\section{Worked problem: radical scavenging and the pyrolysis rate of CF$_4$}

\subsection{Statement}

A well-stirred, heated ceramic reactor contains CF$_4$ and added steam in nitrogen. The temperature is $T=$ 1800 K and the pressure is $p=$ 1 atm. Inside the reactor the mole fraction of CF$_4$ is 1\,\%, and the feed maintains this value. Two steam levels are compared, with maintained mole fractions of 0.01\,\% and 0.2\,\% inside the reactor.

The model contains four steps:
\begin{align}
\mathrm{CF_4} &\rightarrow \mathrm{CF_3}+\mathrm{F}, & &k_d,\\
\mathrm{CF_3}+\mathrm{F} &\rightarrow \mathrm{CF_4}, & &k_r,\\
\mathrm{F}+\mathrm{H_2O} &\rightarrow \mathrm{HF}+\mathrm{OH}, & &k_F,\\
\mathrm{CF_3}+\mathrm{H_2O} &\rightarrow \text{products}, & &k_C.
\end{align}
The last step is a lumped removal of CF$_3$. The rate coefficients are assumed parameters of the model at the stated temperature and pressure:
\begin{itemize}
\item dissociation: $k_d=$ 1 s$^{-1}$;
\item recombination: $k_r=$ 10⁻¹¹ cm$^3$\,s$^{-1}$;
\item scavenging of F: $k_F=$ 2 × 10⁻¹² cm$^3$\,s$^{-1}$;
\item scavenging of CF$_3$: $k_C=$ 5 × 10⁻¹³ cm$^3$\,s$^{-1}$.
\end{itemize}
The effect of collision partners is contained in $k_d$ and $k_r$. Scavenging is irreversible, and its products neither form CF$_4$, CF$_3$ or F nor attack CF$_4$. Other radical reactions, wall losses and radical outflow are omitted. The gas is ideal and uniform.

Find:
\begin{enumerate}
\item the steady net rate of CF$_4$ destruction at both steam levels;
\item the apparent reaction order in CF$_4$ at fixed steam concentration;
\item the steam mole fraction at which the net rate reaches 90\,\% of the dissociation rate.
\end{enumerate}

\subsection{Derivation of the rate}

Square brackets denote number concentrations. The first-order scavenging coefficients are
\begin{equation}
s_F=k_F[\mathrm{H_2O}],\qquad s_C=k_C[\mathrm{H_2O}].
\end{equation}
The net rate $r$ is the number of CF$_4$ molecules destroyed per volume and time, less the number re-formed:
\begin{equation}
r=k_d[\mathrm{CF_4}]-k_r[\mathrm{CF_3}][\mathrm{F}].
\end{equation}
In the steady state each radical is scavenged at the rate at which it is produced net of recombination. Hence
\begin{equation}
r=s_F[\mathrm{F}]=s_C[\mathrm{CF_3}].
\end{equation}
Substitution of $[\mathrm F]=r/s_F$ and $[\mathrm{CF_3}]=r/s_C$ gives
\begin{equation}
\frac{k_r}{s_Fs_C}\,r^2+r-k_d[\mathrm{CF_4}]=0.
\end{equation}
The product of the two roots is negative, so one root is positive. It is
\begin{equation}
r=\frac{s_Fs_C}{2k_r}\,(q-1),\qquad
q=\sqrt{1+\frac{4k_rk_d[\mathrm{CF_4}]}{s_Fs_C}} .
\end{equation}
Since $q^2-1=4k_rk_d[\mathrm{CF_4}]/(s_Fs_C)$, an equivalent form is
\begin{equation}
r=\frac{2k_d[\mathrm{CF_4}]}{1+q}.
\end{equation}
Strong scavenging, $q\to1$, gives the upper limit $r\to k_d[\mathrm{CF_4}]$. Weak scavenging, $q\to\infty$, gives
\begin{equation}
r\to\sqrt{\frac{s_Fs_Ck_d[\mathrm{CF_4}]}{k_r}},
\end{equation}
which is half order in CF$_4$. Because $s_Fs_C$ is proportional to $[\mathrm{H_2O}]^2$, this limiting rate is first order in steam.

\subsection{Part 1: net rates}

The total number concentration is
\begin{equation}
N=\frac{p}{k_BT}=4.08 \times 10^{18}\ \mathrm{cm^{-3}}.
\end{equation}
Thus $[\mathrm{CF_4}]=$ 4.08 × 10¹⁶ cm$^{-3}$, and the dissociation rate is
\begin{equation}
k_d[\mathrm{CF_4}]=4.08 \times 10^{16}\ \mathrm{cm^{-3}\,s^{-1}}.
\end{equation}
The derived formulas give the following values.

\begin{center}
\begin{tabular}{lcc}
Steam mole fraction & 0.01\,\% & 0.2\,\% \\
\hline
$[\mathrm{H_2O}]$ (cm$^{-3}$) & 4.08 × 10¹⁴ & 8.15 × 10¹⁵ \\
$s_F$ (s$^{-1}$) & 815 & 1.63 × 10⁴ \\
$s_C$ (s$^{-1}$) & 204 & 4080 \\
$q$ & 3.29 & 1.01 \\
$r$ (cm$^{-3}$\,s$^{-1}$) & 1.90 × 10¹⁶ & 4.05 × 10¹⁶ \\
$r/(k_d[\mathrm{CF_4}])$ & 0.466 & 0.994 \\
\end{tabular}
\end{center}

The higher steam level multiplies the net rate by 2.13. At the lower level the weak-scavenging expression gives 2.60 × 10¹⁶ cm$^{-3}$\,s$^{-1}$, which is 1.37 times the full result.

\subsection{Part 2: apparent order}

At fixed steam concentration $r$ is proportional to $q-1$, and
\begin{equation}
[\mathrm{CF_4}]\,\frac{\partial q}{\partial[\mathrm{CF_4}]}=\frac{q^2-1}{2q}.
\end{equation}
The apparent order is therefore
\begin{equation}
n=\frac{\partial\ln r}{\partial\ln[\mathrm{CF_4}]}=\frac{q+1}{2q}.
\end{equation}
It equals 0.652 at the lower steam level and 0.994 at the higher one. The limits are $n\to1/2$ for weak scavenging and $n\to1$ for strong scavenging.

\subsection{Part 3: required steam}

Let $\varphi=r/(k_d[\mathrm{CF_4}])$, with $0<\varphi<1$. The quadratic equation becomes
\begin{equation}
1-\varphi=\frac{k_rk_d[\mathrm{CF_4}]}{k_Fk_C[\mathrm{H_2O}]^2}\,\varphi^2,
\end{equation}
so that
\begin{equation}
[\mathrm{H_2O}]=\varphi\sqrt{\frac{k_rk_d[\mathrm{CF_4}]}{(1-\varphi)k_Fk_C}} .
\end{equation}
Under the root the units are $\mathrm{(cm^3\,s^{-1})(s^{-1})(cm^{-3})/(cm^6\,s^{-2})=cm^{-6}}$, which gives a concentration in cm$^{-3}$. For $\varphi$ equal to 90\,\%,
\begin{equation}
[\mathrm{H_2O}]=1.82 \times 10^{15}\ \mathrm{cm^{-3}}.
\end{equation}
Division by $N$ gives a steam mole fraction of 0.0446\,\% inside the reactor. Since $q$ falls as steam is added, $\varphi$ rises, and this value is the minimum that meets the target in the model.

Solving the quadratic equation for $[\mathrm{H_2O}]$ at a given $\varphi$ amounts to finding where the curve of $\varphi$ against steam mole fraction crosses the target, plotted here for 1800 K, 1 atm, 1\,\% CF$_4$ and the assumed rate coefficients. The full result follows the weak-scavenging limit at low steam and approaches the dissociation limit at high steam. It runs below both where they meet, and reaches the target only at 0.0446\,\% steam.

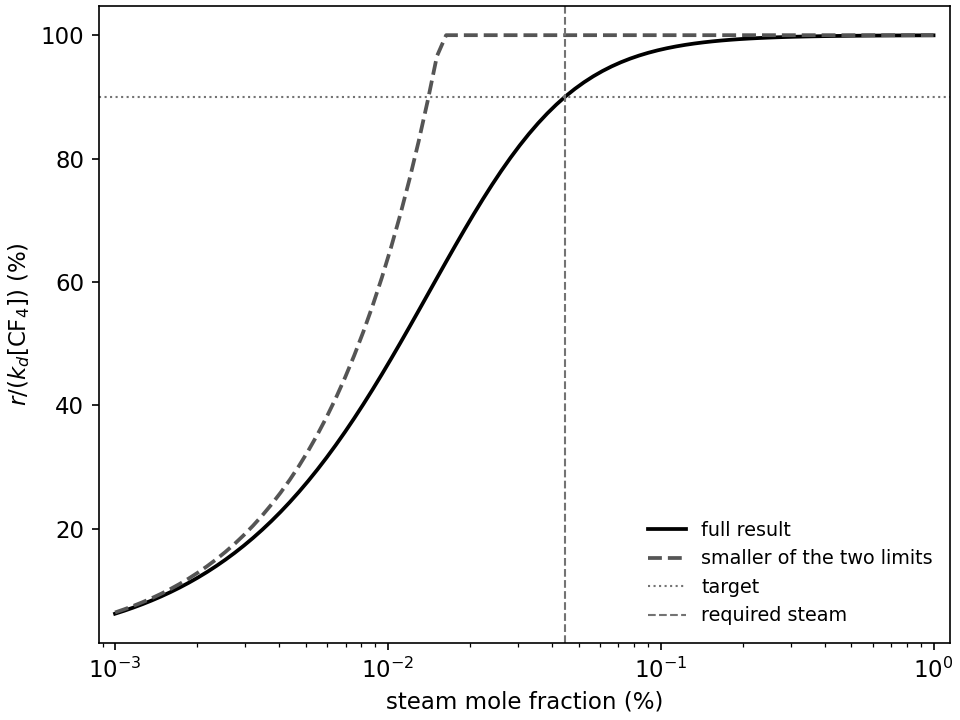

